\section*{Which length sets backscattering behind a curved source barrier?}

I model an n-channel silicon fin FET at $T=300\,\mathrm{K}$. Beyond the top of the source barrier, at $x=0$, the electron potential energy falls by $qV(x/L)^{4/3}$, with $V=0.4\,\mathrm{V}$ and $L=20\,\mathrm{nm}$. For the mean free path for backscattering I use an assumed constant, $\lambda=15\,\mathrm{nm}$.

For a uniform field $\mathcal E$ whose total drop is far above $kT$, I know $r=\ell/(\ell+\lambda)$ with $\ell=kT/(q\mathcal E)$. What replaces $\ell$ for my curved profile? Is it simply the distance over which the energy falls by $kT$?

\section*{Answer}

The formula for $r$ stays, and the critical length becomes
\begin{equation}
\ell=\int_0^L \exp\!\left[-\frac{U(0)-U(x)}{kT}\right]dx .
\label{eq:ell}
\end{equation}
For your profile and $qV\gg kT$, this is $\Gamma(7/4)$ times the distance over which the energy falls by $kT$. The five problems below derive this and then put in your numbers.

\textbf{Conventions and premises.} $U(x)$ is the electron potential energy, $q>0$ is the elementary charge, and $U$ does not rise between $0$ and $L$. The electrons are nondegenerate, and the fin has the same cross-section and band structure at every $x$. $F_+$ and $F_-$ are the positive magnitudes of the electron fluxes toward the drain and toward the source. I write
\begin{equation}
\varphi(x)=\frac{U(0)-U(x)}{kT},\qquad \varphi(0)=0,\qquad \varphi'(x)\ge 0 .
\end{equation}

\subsection*{Problem 1: What does detailed balance require?}

Per unit length, a fraction $a$ of $F_+$ is turned back toward the source, and a fraction $b$ of $F_-$ is turned toward the drain. Given $a=1/\lambda$ with constant $\lambda$, find $b(x)$.

\textbf{Solution.} Counting what each stream loses and gains in a slice $dx$ gives
\begin{equation}
\frac{dF_+}{dx}=-aF_++bF_-,\qquad
\frac{dF_-}{dx}=-aF_++bF_- .
\label{eq:flux}
\end{equation}
The second equation has the same right side as the first because $F_-$ travels toward smaller $x$. Subtracting the two shows that the net flux $J=F_+-F_-$ is constant.

In equilibrium $J=0$, so $F_+=F_-$. The electron density is proportional to $e^{-U/kT}$, and the Maxwell velocity distribution is the same at every $x$. Each directed flux is therefore proportional to $e^{-U/kT}$, that is, to $e^{\varphi}$. Inserting this in \eqref{eq:flux} gives $\varphi'=b-a$, hence
\begin{equation}
b(x)=\frac1\lambda+\varphi'(x).
\label{eq:b}
\end{equation}
The extra term describes electrons that run uphill and are turned around by the slope. Since $\varphi'\ge0$, $b$ is positive. The model keeps the same $a$ and $b$ when a current flows.

\subsection*{Problem 2: What is $r$ for an arbitrary falling barrier?}

A flux $F_+(0)$ enters at the barrier top, and nothing enters from the drain end, so $F_-(L)=0$. Find $r=F_-(0)/F_+(0)$.

\textbf{Solution.} Put $F_+=F_-+J$ and \eqref{eq:b} into the second equation of \eqref{eq:flux}:
\begin{equation}
\frac{dF_-}{dx}=-\frac{F_-+J}{\lambda}+\left(\frac1\lambda+\varphi'\right)F_-
=\varphi'F_--\frac{J}{\lambda}.
\end{equation}
Multiplying by $e^{-\varphi}$ turns this into a total derivative,
\begin{equation}
\frac{d}{dx}\left(F_-e^{-\varphi}\right)=-\frac{J}{\lambda}\,e^{-\varphi}.
\end{equation}
Integrate from $0$ to $L$ and use $F_-(L)=0$ and $\varphi(0)=0$:
\begin{equation}
F_-(0)=\frac{J}{\lambda}\int_0^Le^{-\varphi(x)}\,dx=\frac{J\ell}{\lambda}.
\end{equation}
The incident flux is $F_+(0)=J+F_-(0)=J(1+\ell/\lambda)$. Therefore
\begin{equation}
r=\frac{\ell}{\ell+\lambda},\qquad 1-r=\frac{\lambda}{\ell+\lambda},
\label{eq:r}
\end{equation}
with $\ell$ from \eqref{eq:ell}. Each slice counts with the Boltzmann factor for climbing from it back to the top. On a flat profile every factor is one, and $\ell=L$.

\subsection*{Problem 3: What is $\ell$ for a power-law drop?}

Let $U(0)-U(x)=qV(x/L)^p$ with $p\ge1$, and let $\eta=qV/kT$. Evaluate $\ell$, find its form for $\eta\gg1$, and bound the error of that form.

\textbf{Solution.} Substitute $t=\eta(x/L)^p$, so that $x=L(t/\eta)^{1/p}$:
\begin{equation}
\ell=\frac{L}{p}\,\eta^{-1/p}\int_0^{\eta}t^{1/p-1}e^{-t}\,dt .
\label{eq:finite}
\end{equation}
For $\eta\to\infty$ the integral tends to $\Gamma(1/p)$. With $\Gamma(1/p)/p=\Gamma(1+1/p)$,
\begin{equation}
\ell\simeq L\,\Gamma\!\left(1+\frac1p\right)\left(\frac{kT}{qV}\right)^{1/p}.
\label{eq:power}
\end{equation}
This form adds the part of the integral from $\eta$ to $\infty$. There $t^{1/p-1}\le\eta^{1/p-1}$, because $p\ge1$. As a fraction of \eqref{eq:power}, the excess $\delta$ thus obeys
\begin{equation}
\delta\le\frac{\eta^{1/p-1}e^{-\eta}}{\Gamma(1/p)} .
\label{eq:bound}
\end{equation}
For $p=1$ and $\mathcal E=V/L$, \eqref{eq:power} returns your uniform-field result $kT/(q\mathcal E)$.

\subsection*{Problem 4: Is $\ell$ the $kT$ distance, and how does $r$ follow the voltage?}

Compare \eqref{eq:power} with the distance $x_{kT}$ at which the energy has fallen by $kT$. Then find the logarithmic slope of $r$ with $V$ at fixed $L$, $\lambda$ and $T$.

\textbf{Solution.} Setting $\eta(x_{kT}/L)^p=1$ gives $x_{kT}=L\eta^{-1/p}$, so
\begin{equation}
\frac{\ell}{x_{kT}}=\Gamma\!\left(1+\frac1p\right).
\end{equation}
The two lengths agree for $p=1$. For $p>1$ the argument lies between 1 and 2. Since $\Gamma(1)=\Gamma(2)=1$ and $\Gamma$ is strictly convex for positive arguments, the ratio is below one, and $\ell$ is the shorter length.

From \eqref{eq:r}, $d\ln r/d\ln\ell=1-r$. From \eqref{eq:power}, $d\ln\ell/d\ln V=-1/p$. Together,
\begin{equation}
\frac{d\ln r}{d\ln V}=-\frac{1-r}{p}.
\end{equation}

\subsection*{Problem 5: What does this give for your fin?}

Take $p=4/3$ and the values in your question. (a) Find $\ell$ and $r$. (b) Compare them with a linear drop of the same $V$ and $L$. (c) Find the drop $V_*$ that would bring $r$ to 0.1 with $L$, $\lambda$ and $T$ unchanged.

\textbf{Solution.} (a) The thermal voltage is $kT/q=25.9\,\mathrm{mV}$, so $\eta=15.5$. The bound \eqref{eq:bound} is 78 parts per billion, which justifies \eqref{eq:power} here. The $kT$ distance is $x_{kT}=2.56\,\mathrm{nm}$, and
\begin{equation}
\ell=L\,\Gamma\!\left(\frac74\right)\left(\frac{kT}{qV}\right)^{3/4}
=2.36\,\mathrm{nm},
\end{equation}
where $\Gamma(7/4)=0.919$. Equation \eqref{eq:r} then gives
\begin{equation}
r=0.136,\qquad 1-r=0.864.
\end{equation}
Using $x_{kT}$ in place of $\ell$ would give $r=0.146$, which is too high. The logarithmic slope of $r$ with $V$ is $-0.648$.

(b) A linear drop has $\ell=L\,kT/(qV)=1.29\,\mathrm{nm}$ and $r=0.0793$. The curved profile backscatters more because $(x/L)^{4/3}<x/L$ for $0<x<L$. Its energy stays closer to the barrier top, and every Boltzmann factor in \eqref{eq:ell} is larger.

(c) Solving \eqref{eq:r} for the required length gives
\begin{equation}
\ell_*=\frac{\lambda r_*}{1-r_*}=1.67\,\mathrm{nm},\qquad r_*=0.1.
\end{equation}
Inverting \eqref{eq:power} for $p=4/3$,
\begin{equation}
V_*=\frac{kT}{q}\left[\frac{L\,\Gamma(7/4)}{\ell_*}\right]^{4/3}
=0.635\,\mathrm{V}.
\end{equation}
This drop exceeds your $V$, so the bound \eqref{eq:bound} is smaller than in part (a). The values of $r$ and $V_*$ belong to the model with the assumed $\lambda$, whereas $\ell$ in part (a) follows from $T$, $V$, $L$ and the profile alone.

Backscattering weakens as the drop grows, and the curved profile stays above the linear one throughout, while using $x_{kT}$ in place of $\ell$ always overestimates $r$. The curve for the curved profile meets $r_*$ at $V_*$. The plot shows $r$ from \eqref{eq:r} and \eqref{eq:power} against $V$, with $T=300\,\mathrm{K}$, $L=20\,\mathrm{nm}$ and $\lambda=15\,\mathrm{nm}$ held fixed.

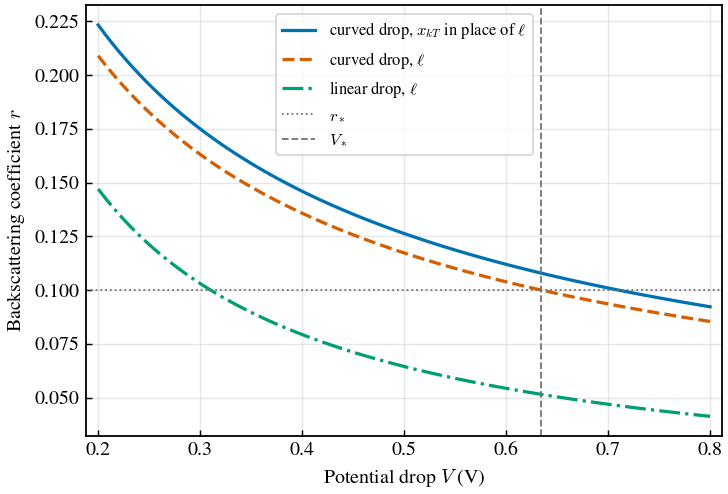

